Graphene with an exchange field $M$ and Rashba coupling $\lambda$ (both in meV) has a Hall conductivity without any magnetic field. The curves give its intrinsic part, for independent electrons in a clean crystal at zero temperature. Follow the solid blue one to where it meets the grey line, near 26 meV. The Hall current vanishes there. Does a temperature gradient also fail to drive a sideways current?

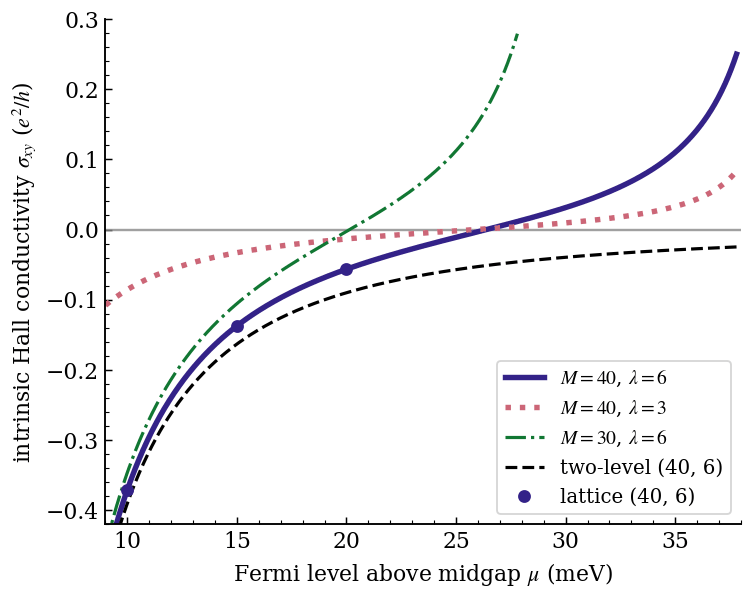

No, and the slope says how large that current is. A temperature gradient weights electrons by their energy relative to $\mu$, so those just above and just below count with opposite signs. At the crossing $\sigma_{xy}$ changes sign too, and the two sides add instead of cancelling. At low temperature this is Mott's relation for the transverse thermoelectric conductivity:

$$|\alpha_{xy}|=\frac{\pi^2}{3}\,\frac{k_B}{e}\,k_BT\,\left|\frac{d\sigma_{xy}}{d\mu}\right|$$

**Slope.** On the solid curve I read $-0.055$ at 20 meV and $+0.030$ at 30 meV, each to $\pm0.005$. The rise is $0.085\pm0.010$ at worst, so the slope is $0.0085\pm0.0010$ per meV, in units of $e^2/h$. The curve is slightly flatter at the crossing than this chord, but the difference stays within the reading error.

**Result.** At 10 K, $k_BT=0.862$ meV. With $k_B/e=86.2$ μV/K and $e^2/h=38.7$ μS,

$$|\alpha_{xy}|\approx3.29\times86.2\times0.862\times0.0085\times38.7\ \text{pA/K}\approx80\pm10\ \text{pA/K}.$$

The dotted curve, with half the Rashba coupling, crosses at almost the same Fermi level but only about a quarter as steeply. Its thermoelectric current would be smaller by the same factor, though the Hall conductivity is zero in both cases.

The uncertainty covers reading alone. Scattering by disorder adds Hall terms that can rival the intrinsic one; they could shift the zero and change the slope, so 80 pA/K is not a prediction for a real sample.